# Why does the sideband ratio give the phonon number without a power calibration?

I have a silicon optomechanical crystal with a mechanical mode at 5 GHz, in a refrigerator at 20 mK. The recipe is to count anti-Stokes and Stokes photons, form the ratio $R$ of the two rates, and read off the phonon number as $n=R/(1-R)$. But both rates depend on the laser power, the coupling and the detector efficiency, and the scattering itself removes or adds phonons. Is there a small model, solvable in closed form, in which I can watch all of that drop out? What numbers should I expect?

---

## Answer

Two modes suffice, one optical and one mechanical. Their steady state follows from three linear equations.

### The model

All frequencies in the formulas are angular. The cavity has frequency $\omega_c$ and energy decay rate $\kappa$. The mechanical mode is harmonic, with annihilation operator $b$, frequency $\Omega$ and energy decay rate $\gamma$. A noiseless laser of power $P$ and frequency $\omega_L$ drives the cavity at detuning $\Delta=\omega_L-\omega_c$. Let $a$ be the cavity's annihilation operator with its coherent mean subtracted. In the frame rotating with the laser, take the linearised Hamiltonian

$$H=-\hbar\Delta\,a^\dagger a+\hbar\Omega\,b^\dagger b+\hbar G\,(a+a^\dagger)(b+b^\dagger).$$

Here $G$ is the single-photon coupling times the square root of the mean number of laser photons in the cavity, so $G^2\propto P/(\Delta^2+\kappa^2/4)$. Equal powers at $\Delta=-\Omega$ and $\Delta=+\Omega$ therefore give equal $G$.

Make one run at each of these detunings. The model keeps the resonant part of the coupling in each run, which in the interaction picture is

$$H_{AS}=\hbar G\,(a^\dagger b+ab^\dagger)\quad(\Delta=-\Omega),\qquad H_S=\hbar G\,(a^\dagger b^\dagger+ab)\quad(\Delta=+\Omega).$$

In the anti-Stokes run a photon is created by removing a phonon, and in the Stokes run by adding one. Both modes are damped by Markovian baths:

$$\dot\rho=-\frac{i}{\hbar}[H_{AS,S},\rho]+\kappa\,\mathcal D[a]\rho+\gamma(n+1)\,\mathcal D[b]\rho+\gamma n\,\mathcal D[b^\dagger]\rho,$$

with $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}$. The optical bath is empty. The mechanical bath has occupation $n$, which is the mean phonon number with the laser off. Both $n$ and $\gamma$ are taken to be independent of $P$.

### Solution

Write $N_a=\langle a^\dagger a\rangle$ and $N_b=\langle b^\dagger b\rangle$. The rate at which the coupling creates photons is $J=iG\langle ab^\dagger-a^\dagger b\rangle$ in the anti-Stokes run and $J=iG\langle ab-a^\dagger b^\dagger\rangle$ in the Stokes run. Its equation of motion needs the commutators

$$[ab^\dagger,a^\dagger b]=b^\dagger b-a^\dagger a,\qquad [ab,a^\dagger b^\dagger]=a^\dagger a+b^\dagger b+1.$$

With the upper sign for the anti-Stokes run, the equations close:

$$\dot N_a=J-\kappa N_a,\qquad \dot N_b=\mp J-\gamma(N_b-n),$$

$$\dot J=-\frac{\kappa+\gamma}{2}\,J+2G^2\times\begin{cases}N_b-N_a&\text{anti-Stokes,}\\ N_b+N_a+1&\text{Stokes.}\end{cases}$$

In the steady state $N_a=J/\kappa$, so $J$ is also the flux of scattered photons leaving the cavity, and $N_b=n\mp J/\gamma$. Define the scattering rate $\Gamma$ and the cooperativity $C$ by

$$\Gamma=\frac{4G^2}{\kappa+\gamma},\qquad C=\frac{4G^2}{\kappa\gamma}=\Gamma\left(\frac1\kappa+\frac1\gamma\right).$$

Then $\dot J=0$ reads $J=\Gamma n-CJ$ in the first run and $J=\Gamma(n+1)+CJ$ in the second, giving

$$\boxed{J_{AS}=\frac{\Gamma\,n}{1+C},\qquad J_S=\frac{\Gamma\,(n+1)}{1-C}.}$$

The 1 in $n+1$ is the 1 in the second commutator. The Stokes run needs $C<1$: the linear equations for $\langle a\rangle$ and $\langle b^\dagger\rangle$ have a matrix with negative trace and determinant $\kappa\gamma(1-C)/4$, so they are stable in that range.

### How the calibration drops out

Both kinds of photon emerge at $\omega_c$. Let them be detected through a filter that passes only this line, with the same efficiency $\eta$ and without background, so that the count rates are $r=\eta J$. Their ratio is

$$\frac{r_{AS}}{r_S}=\frac{n}{n+1}\,\frac{1-C}{1+C}.$$

The factors $\eta$ and $\Gamma$ have cancelled. Since $C\propto P$, the weak-probe limit is your recipe:

$$R\equiv\lim_{P\to0}\frac{r_{AS}}{r_S}=\frac{n}{n+1},\qquad n=\frac{R}{1-R}.$$

Using the ratio at one finite power in place of $R$ returns too small a value,

$$n_{\rm one}=\frac{n\,(1-C)}{1+C+2nC}.$$

The model also yields $R$ without any limit. Write $C=P/P_0$, with $P_0$ unknown, and $\Gamma=\gamma_*C$, with $\gamma_*=\kappa\gamma/(\kappa+\gamma)$. Then

$$\frac1{r_{AS}}=\frac{P_0/P+1}{\eta\gamma_*\,n},\qquad \frac1{r_S}=\frac{P_0/P-1}{\eta\gamma_*\,(n+1)}.$$

Both are straight lines in $1/P$. Use the same two power settings $P_1\ne P_2$, both below $P_0$, in each run, and take differences:

$$\boxed{\frac{1/r_S(P_1)-1/r_S(P_2)}{1/r_{AS}(P_1)-1/r_{AS}(P_2)}=\frac{n}{n+1}=R.}$$

This is an identity of the model, and it requires no knowledge of $\eta$, $G$, $\kappa$, $\gamma$ or the values of the two powers.

For a thermal bath, $n=1/(e^{\hbar\Omega/k_BT}-1)$, so

$$R=e^{-\hbar\Omega/k_BT},\qquad T=\frac{\hbar\Omega}{k_B\ln(1/R)}.$$

### Numbers

Your frequency gives $\hbar\Omega/k_B$ = 240 mK. For a model device, assume $\kappa/2\pi$ = 100 MHz, $\gamma/2\pi$ = 10 kHz, $G/2\pi$ = 50 kHz and $\eta$ = 0.1. Then $\Gamma$ = 628 s⁻¹ and $C$ = 0.0100.

The table, computed with the resonant coupling alone, lists your temperature and two assumed warmer baths. Its last column applies the difference formula to this power and half of it.

| $T$ (mK) | $n$ | $J_{AS}$ (s⁻¹) | $J_S$ (s⁻¹) | $n_{\rm one}$ | $n$ from two powers |
|---|---|---|---|---|---|
| 20 | 6.16 × 10⁻⁶ | 0.00383 | 635 | 6.03 × 10⁻⁶ | 6.16 × 10⁻⁶ |
| 200 | 0.431 | 268 | 908 | 0.419 | 0.431 |
| 2000 | 7.84 | 4880 | 5610 | 6.66 | 7.84 |

At 20 mK, with the resonant coupling alone, the single-power reading of $n$ is low by 2.0 %, and the inferred temperature is 19.97 mK. The detector records 63.5 Stokes photons per second, and on average one anti-Stokes photon every 2610 s. In the warmest row the term $2nC$ increases the single-power error to 15 %.

### Comparison with the general statement

Now keep the full coupling in $H$, allow any $\Delta$, and take any mechanical state with number probabilities $p_m$ and mean $N=\sum_m m\,p_m$. Assume $\gamma\ll\kappa$ and treat $G$ to lowest order by Fermi's golden rule. The cavity supplies a normalised Lorentzian density of final states of full width $\kappa$, and the photon is scattered to $\omega_L\pm\Omega$. The squared matrix elements of $b$ and $b^\dagger$ from the state $|m\rangle$ are $m$ and $m+1$, so

$$J_{AS}=A_{AS}\,N,\qquad J_S=A_S\,(N+1),\qquad A_{AS,S}=\frac{G^2\kappa}{(\Delta\pm\Omega)^2+\kappa^2/4}.$$

**With equal weights $A_{AS}=A_S$ and the same $N$ in both rates, the ratio is $N/(N+1)$**, whether or not the state is thermal. The weights are equal in a single run at $\Delta=0$. They are also equal in our two runs, where each resonant weight is $4G^2/\kappa=\gamma C$.

In the two-mode model, letting $\gamma/\kappa\to0$ at fixed $C$ gives $\Gamma\to\gamma C$ and

$$N_b=\frac{n}{1+C}\quad\text{(anti-Stokes run)},\qquad N_b+1=\frac{n+1}{1-C}\quad\text{(Stokes run)}.$$

Inserting these occupations into the golden-rule rates reproduces both fluxes of the model. The factor $(1-C)/(1+C)$ therefore arises because the probe cools the mode in one run and heats it in the other.

The general rates also give the effect of the off-resonant coupling on the phonon number in the anti-Stokes run. At $\Delta=-\Omega$ the Stokes photons emerge at $\omega_c-2\Omega$ and are blocked by the filter, but each adds a phonon. Their weight is $A_S=\epsilon A_{AS}$, with $\epsilon=1/[1+(4\Omega/\kappa)^2]$. The phonon balance

$$A_S(N+1)-A_{AS}N-\gamma(N-n)=0$$

then gives

$$N=\frac{n+\epsilon C}{1+(1-\epsilon)C}.$$

This reduces to the two-mode value when $\epsilon\ll1$ and $\epsilon C\ll n$. The model device has $\epsilon$ = 2.50 × 10⁻⁵ and $\epsilon C$ = 2.50 × 10⁻⁷, which is 4.1 % of $n$ at 20 mK. In the Stokes run the weights are exchanged, $A_{AS}=\epsilon A_S$, and the same balance gives $N+1=(n+1+\epsilon C)/[1-(1-\epsilon)C]$. The ratio of the count rates becomes

$$\frac{r_{AS}}{r_S}=\frac{n+\epsilon C}{n+1+\epsilon C}\,\frac{1-(1-\epsilon)C}{1+(1-\epsilon)C}.$$

At 20 mK the added phonons reverse the sign of the single-power error: with the full coupling the reading of $n$ is high by 2.0 %, and the inferred temperature is 20.03 mK. To keep $\epsilon C$ below 1 % of $n$ at that temperature, lower the power until $C$ is less than 0.0025.

The plot below shows the single-power reading divided by the true $n$ as the power, and with it $C$, is varied at fixed $\Omega/2\pi$ = 5 GHz and $\kappa/2\pi$ = 100 MHz. With the resonant coupling alone the reading is always low, and more so the warmer the bath, while with the full coupling at 20 mK the added phonons make it high over the range shown. All four curves approach 1 as $C\to0$, the weak-probe limit in which your recipe needs no calibration.

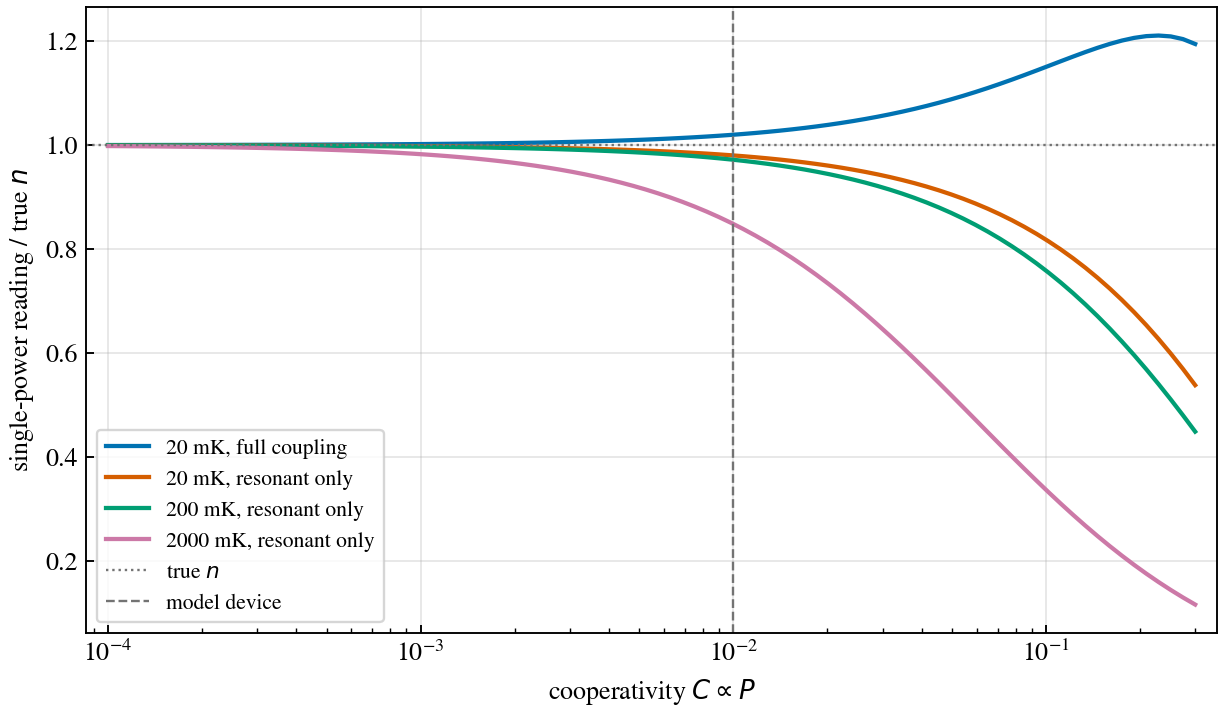

